Constants of motion with explicit time dependence

Problem 1. Invariants and the evolution operator

Lecturer: We work in the Schrödinger picture with a self-adjoint Hamiltonian H(t) that may depend on time. Normalized states evolve as |ψ(t)⟩ = U|ψ(t₀)⟩, where the unitary operator U = U(t, t₀) obeys

iħ ∂U/∂t = HU,  U(t₀, t₀) = 1.

For unbounded operators we assume a common dense domain, mapped into itself by U and by the operators, on which the products and derivatives below exist. For an operator I(t) define

DI = ∂I/∂t + (i/ħ)[H, I].  (1)

The partial derivative acts on the time dependence written into I, with the position, momentum and angular momentum operators held fixed. Call I an invariant if DI = 0. Show that this condition is equivalent to

I(t) = U I(t₀) U†.  (2)

Solution

Student: How can an operator that changes with time be a constant of anything? Shouldn't I demand [H, I] = 0?

Lecturer: A prediction involves both the operator and the state, so put them together: ⟨I⟩ = ⟨ψ(t₀)|U†I(t)U|ψ(t₀)⟩. Differentiate the operator in the middle, using the adjoint equation ∂U†/∂t = (i/ħ)U†H.

Student: I get three terms:

d(U†IU)/dt = (i/ħ)U†HIU + U†(∂I/∂t)U − (i/ħ)U†IHU = U†(DI)U.

If DI = 0, then U†IU keeps its initial value I(t₀), and multiplying by U on the left and U† on the right gives (2). Conversely, (2) makes U†IU constant, so U†(DI)U = 0 and hence DI = 0. But a Heisenberg operator has U† on the left. Isn't the order in (2) backwards?

Lecturer: Equation (2) describes the Schrödinger operator. Its Heisenberg version is U†I(t)U = I(t₀), which stands still, so ⟨I⟩ is constant for every initial state. Your condition [H, I] = 0 is the special case with ∂I/∂t = 0.

Student: Then any time-independent operator B gives an invariant UBU†. What have we gained, if we need U to write it down?

Lecturer: We can solve DI = 0 from commutators without knowing U, as we shall in Problems 4 to 6. Equation (2) then tells us what U does to I(t₀).

Problem 2. Eigenvalues and their probabilities

Lecturer: Show that the eigenvalues of an invariant do not depend on time. For a self-adjoint invariant, show that the probabilities of the measurement outcomes do not depend on time either.

Solution

Student: A constant mean doesn't settle that, because a distribution can broaden around a fixed mean.

Lecturer: Then use the operator equation, written as I(t)U = U I(t₀). If I(t₀)|λ⟩ = λ|λ⟩, we have

I(t) U|λ⟩ = λ U|λ⟩.  (3)

An eigenvector at t₀ thus evolves into an eigenvector at t with the same eigenvalue. The inverse map U† carries eigenvectors back, so no eigenvalue appears or disappears and the degeneracies are preserved. This step does not require I to be self-adjoint.

Student: For a nondegenerate eigenvalue the amplitude is then ⟨λ|U†U|ψ(t₀)⟩ = ⟨λ|ψ(t₀)⟩, which is constant. What about a degenerate or continuous spectrum?

Lecturer: Let I be self-adjoint, and let E(t) be its spectral projector for a fixed interval of outcomes. By the spectral theorem, unitarily equivalent operators have the same spectrum, and their projectors are related by the same unitary operator. Hence E(t) = U E(t₀) U†, and the probability of an outcome in that interval is

⟨ψ(t)|E(t)|ψ(t)⟩ = ⟨ψ(t₀)|E(t₀)|ψ(t₀)⟩.  (4)

The whole distribution is constant.

Student: Does every eigenvector of I(t) solve the Schrödinger equation, then? I can multiply one by any time-dependent phase and it remains an eigenvector.

Lecturer: The phase has to be determined separately. Take a normalized, differentiable eigenvector |χ(t)⟩ with a nondegenerate eigenvalue. By (3), U|χ(t₀)⟩ = exp(iθ)|χ(t)⟩ with a real θ(t) and θ(t₀) = 0. Insert this into the Schrödinger equation and project onto ⟨χ(t)|:

dθ/dt = i⟨χ|∂χ/∂t⟩ − ⟨χ|H|χ⟩/ħ.  (5)

The first term gives a geometric phase, which depends on the path of |χ⟩ and not on the rate at which it is traversed. The second gives the dynamical phase. We made no assumption that H changes slowly.

Problem 3. New invariants from old ones

Lecturer: Let I₁ and I₂ be invariants of the same Hamiltonian. Show that their product, their commutator, their adjoints and their linear combinations with constant coefficients are invariants.

Solution

Student: Don't I need I₁ and I₂ to commute for the product?

Lecturer: Keep the factors in order and you don't. The time derivative obeys the product rule, and so does the commutator, since [H, I₁I₂] = [H, I₁]I₂ + I₁[H, I₂]. For any two operators, therefore,

D(I₁I₂) = (DI₁)I₂ + I₁(DI₂).  (6)

Student: For invariants both terms vanish. D is linear, so constant linear combinations are invariants, and I₁I₂ − I₂I₁ is one of those. For the adjoint, [H, I]† = −[H, I†], and conjugating i supplies a second minus sign, so (DI)† = D(I†). Is H itself an invariant, since it commutes with itself?

Lecturer: Equation (1) gives DH = ∂H/∂t, so H is an invariant when it has no explicit time dependence. We also need (6) with one factor an ordinary function c(t):

D(cI) = (dc/dt)I + c DI.  (7)

A time-dependent coefficient can thus cancel a nonzero DI.

Problem 4. A particle under a constant force

Lecturer: From here on take t₀ = 0 unless another starting time is named. A particle of mass m moves on a line with H = p²/(2m) − Fx, where F is a constant force and [x, p] = iħ. Find the invariants that equal p and x at t = 0, and use them to find the variance of the position at time t.

Solution

Student: The commutators give Dx = p/m and Dp = F. So p − Ft is an invariant. For the position I try x − pt/m, but (7) gives

D(x − pt/m) = p/m − p/m − Ft/m = −Ft/m.

That works for a free particle and fails when F ≠ 0.

Lecturer: The remainder is an ordinary function of time, so subtract its integral. The two invariants are

P = p − Ft,  X = x − pt/m + Ft²/(2m).  (8)

For F = 0 the second is x − pt/m. Their commutator is [X, P] = iħ, and expanding shows that P²/(2m) − FX = H. Both are invariants, as Problem 3 requires.

Student: By (4) the distribution of X never broadens. How can a wave packet spread, then?

Lecturer: The distribution of X at time t is that of x at time zero. To get the present position, invert (8):

x = X + Pt/m + Ft²/(2m).

Write Var B = ⟨B²⟩ − ⟨B⟩² and C = ⟨XP + PX⟩ − 2⟨X⟩⟨P⟩. The last term in x shifts the mean and drops out of the variance, leaving

Var x = Var X + Ct/m + (Var P)t²/m².

By Problem 3, Var X, C and Var P are constants, fixed by the initial state. The variance of x can change because x is a time-dependent combination of invariants. For a given initial state it is independent of F, and at long times it grows through the term (Var P)t²/m².

Problem 5. A uniformly rotating drive

Lecturer: Let Jz be the angular momentum component that generates rotations of the system about z. Suppose the Hamiltonian rotates at a constant angular velocity Ω:

H(t) = R H₀ R†,  R = exp(−iΩtJz/ħ),

with H₀ independent of time. Show that K = H(t) − ΩJz is an invariant, and find U. Then treat a spin ½ that starts with Jz = +ħ/2 under

H(t) = ω₀Jz + ω₁(Jx cos Ωt + Jy sin Ωt),

where ω₀ and ω₁ are real constants and ω₁ > 0.

Solution

Student: If H and Jz don't commute, neither is conserved. Why should their combination do better?

Lecturer: Compute the two rates. Differentiating R and R† gives

DH = ∂H/∂t = −(iΩ/ħ)[Jz, H] = (iΩ/ħ)[H, Jz].

Since Jz has no explicit time dependence, DJz = (i/ħ)[H, Jz]. Thus DH = Ω DJz, which means

DK = 0,  d⟨H⟩/dt = Ω d⟨Jz⟩/dt.  (9)

The drive supplies energy and angular momentum in the fixed ratio Ω.

Student: That still isn't U.

Lecturer: R commutes with Jz, so K(t) = R K₀ R† with K₀ = H₀ − ΩJz. If |χ₀⟩ is an eigenvector of K₀ with nondegenerate eigenvalue κ, take |χ(t)⟩ = R|χ₀⟩. Equation (5) gives dθ/dt = ⟨ΩJz − H⟩/ħ = −κ/ħ, which suggests

U = R exp(−iK₀t/ħ).  (10)

Differentiation proves this for any spectrum: iħ ∂U/∂t = (ΩJz + K)U = HU, and U = 1 at t = 0.

Student: For the spin I put δ = ω₀ − Ω and Λ = √(δ² + ω₁²). Then K is Λ times the spin component along a rotating unit vector, so its eigenvalues are ±ħΛ/2. The projector onto the upper one is 1/2 + K/(ħΛ), and its probability in our initial state is (1 + δ/Λ)/2. If that never changes, how can the spin flip?

Lecturer: A flip refers to Jz, whose projectors differ from those of K. Because K₀² = (ħΛ/2)², the exponential in (10) is

exp(−iK₀t/ħ) = cos(Λt/2) − [2iK₀/(ħΛ)] sin(Λt/2).

R is diagonal in the Jz basis, so the probability of finding Jz = −ħ/2 is

w(t) = (ω₁/Λ)² sin²(Λt/2).

The mean ⟨Jz⟩ has changed by −ħw, and by (9) the mean energy has changed by −ħΩw. The two probabilities for K stay fixed throughout.

Problem 6. The harmonic mode

Lecturer: Take an oscillator of mass μ and angular frequency ω, driven by a real, piecewise continuous force f(t):

H = p²/(2μ) + μω²x²/2 − f(t)x.

Define ℓ = √(ħ/(2μω)) and a = x/(2ℓ) + iℓp/ħ. Then [a, a†] = 1, x = ℓ(a + a†), and

H = ħω(a†a + 1/2) − ℓf(t)(a + a†).

Show that a exp(iωt) is an invariant while f = 0, and find the invariant that equals a at t = 0 when the force acts.

Solution

Student: From [a†a, a] = −a and [a†, a] = −1 I find Da = −iωa + iℓf/ħ. By (7),

D(a exp(iωt)) = (iℓ/ħ) f(t) exp(iωt).

This vanishes for f = 0. Otherwise it is an ordinary function, which I subtract after integrating, as in Problem 4:

A = a exp(iωt) − β(t),  β(t) = (iℓ/ħ) ∫₀ᵗ f(s) exp(iωs) ds.  (11)

But a exp(iωt) isn't self-adjoint. Which measurement has constant probabilities?

Lecturer: For f = 0, Problem 3 lets us combine it with its adjoint into two self-adjoint invariants:

Q = ℓ[a exp(iωt) + a† exp(−iωt)] = x cos ωt − (p/(μω)) sin ωt,

Π = (iħ/(2ℓ))[a† exp(−iωt) − a exp(iωt)] = p cos ωt + μωx sin ωt.

They obey [Q, Π] = iħ, and (4) applies to each. In the product of a† exp(−iωt) with a exp(iωt) the phases cancel, leaving a†a. Conservation of the undriven energy therefore follows from the product rule.

Student: Then why not use the energy and forget the rest?

Lecturer: The operator a†a is unchanged when a is multiplied by a phase factor, whereas Q and Π retain the phase of the vibration. Moreover, A remains an invariant under the drive, and (3) applies to it without self-adjointness. At a jump of f, both U and β are continuous, so (2) carries over from one interval to the next.

Problem 7. The vibration of N₂ as a harmonic mode

Lecturer: Model the N₂ vibration by two atoms of mass 14 amu each, joined by a harmonic spring with an assumed force constant k = 2300 N/m. The coordinate x is the change of bond length and ranges over the whole real line; the model contains no rotation or electronic motion. The mode starts in its ground state. An assumed constant stretching force f₀ = 5 × 10⁻⁹ N acts from t = 0 to t = τ, where τ is half a vibrational period. Find the state after the pulse, the populations of the vibrational levels, and the distributions of x and Q. All numerical results belong to this model.

Solution

Student: The reduced mass is μ = 7.0 amu, so ω = √(k/μ) = 4.45 × 10¹⁴ rad/s. The period is T = 2π/ω = 14.1 fs, the level spacing is ħω = 0.293 eV, and ℓ = 3.19 pm. Don't I now have to solve coupled equations for infinitely many levels?

Lecturer: The ground state obeys a|0⟩ = 0, so it is an eigenvector of A(0) with eigenvalue zero. By (3), A(t)|ψ(t)⟩ = 0 at all later times. With (11) this reads

a exp(iωt)|ψ(t)⟩ = β(t)|ψ(t)⟩.  (12)

One integral therefore fixes the state up to an overall phase.

Student: With g = ℓf₀/(ħω) = 0.340, the integral for t ≥ τ is

β = g[exp(iωτ) − 1].

For τ = T/2 this gives β = −2g = −0.681. After the pulse, a exp(iωt) is again an invariant, and the state is its eigenvector with this constant eigenvalue.

Lecturer: Now put z = β exp(−iωt), so that a|ψ⟩ = z|ψ⟩, and expand |ψ⟩ = Σ cₙ|n⟩ in eigenstates of a†a. The relation a|n⟩ = √n |n − 1⟩ gives √(n + 1) cₙ₊₁ = z cₙ, hence cₙ = zⁿc₀/√(n!). Normalization fixes |c₀|² = exp(−|β|²), so the populations form a Poisson distribution:

|cₙ|² = exp(−n̄) n̄ⁿ/n!,  n̄ = |β|² = 4g² sin²(ωτ/2).  (13)

For our pulse n̄ = 0.463. The levels n = 0, 1 and 2 have probabilities 0.629, 0.292 and 0.0676, and the higher levels together have 0.0118. The energy gained is n̄ħω = 2f₀²/k = 0.136 eV.

Student: We began with certainty in n = 0, and now the populations have changed. Doesn't that contradict (4)?

Lecturer: Equation (4) concerns invariants, and a†a is not one while the force acts. The product A†A is an invariant throughout, and measuring it gives zero with certainty before, during and after the pulse. Once the force is off, a†a is conserved again, and the populations (13) stay fixed.

Student: Would pushing for twice as long leave more energy in the bond?

Lecturer: For τ = T the integral gives β = 0, and (12) returns the mode to its ground state. Keep τ = T/2 and write a|ψ⟩ = z|ψ⟩ in the position representation, with p = −iħ ∂/∂x.

Student: The equation is [x/(2ℓ) + ℓ ∂/∂x]ψ = zψ, and its solution is ψ ∝ exp(−x²/(4ℓ²) + zx/ℓ). So |ψ|² is a Gaussian with standard deviation ℓ and mean 2ℓ Re z. After the pulse,

⟨x⟩ = −d cos ωt,  d = 4gℓ = 2f₀/k = 4.35 pm.

Integrating the Gaussian over x > 0 gives the probability of a stretched bond in terms of the complementary error function:

Prob(x > 0) = ½ erfc(−⟨x⟩/(√2 ℓ)).

That oscillates with the vibration. Where is the constant distribution you promised?

Lecturer: It belongs to Q. Apply (4) with starting time t₀ = τ, when ωt = π and Q = −x. At that instant Q has a Gaussian distribution with mean −d and standard deviation ℓ, and it keeps this distribution for all t ≥ τ. In particular,

Prob(Q > 0) = ½ erfc(d/(√2 ℓ)) = 0.0867.

Compare the two observables at three times:

t = T/2: ⟨x⟩ = 4.35 pm, Prob(x > 0) = 0.913, and Q = −x.

t = 3T/4: ⟨x⟩ = 0, Prob(x > 0) = 1/2, and Q = p/(μω).

t = T: ⟨x⟩ = −4.35 pm, Prob(x > 0) = 0.0867, and Q = x.

Student: So the same number, 0.0867, is the probability of a compressed bond at T/2, of a positive relative momentum at 3T/4, and of a stretched bond at T.

Lecturer: Yes, because each of these is the event Q > 0 at its own time. After the pulse, the explicit factor exp(iωt) cancels the factor exp(−iωt) in the eigenvalue z of a. The model bond vibrates with period 14.1 fs, while the invariant a exp(iωt) keeps the eigenvalue −0.681.

As the time t runs through the pulse and beyond, the plot follows Prob(x > 0) and Prob(Q > 0) in the state (12), for f₀ = 5 × 10⁻⁹ N and τ = T/2 = 7.06 fs. Both start at 1/2 and change while the force acts, since Q is not an invariant then. After the pulse Prob(Q > 0) stays at 0.0867, while Prob(x > 0) swings down from 0.913 and touches that value at t = T, where Q = x.

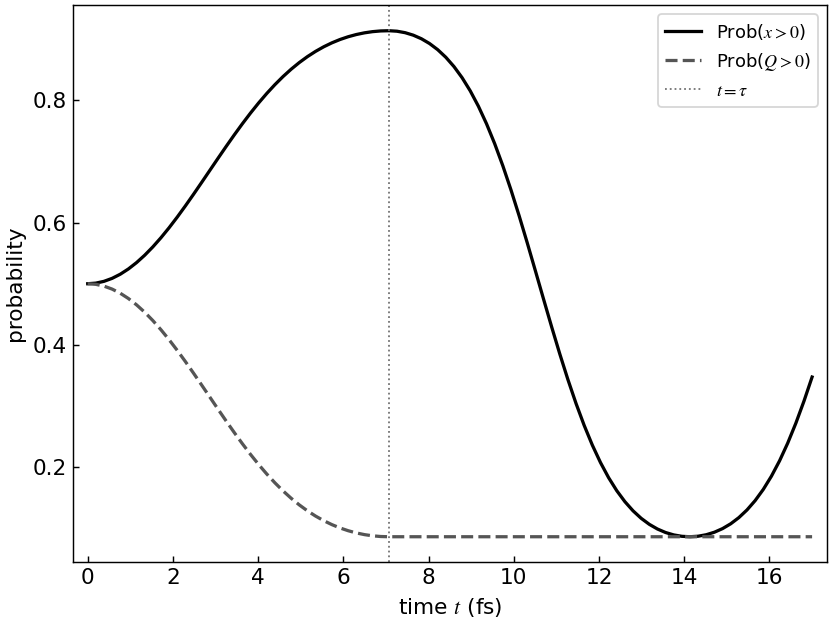

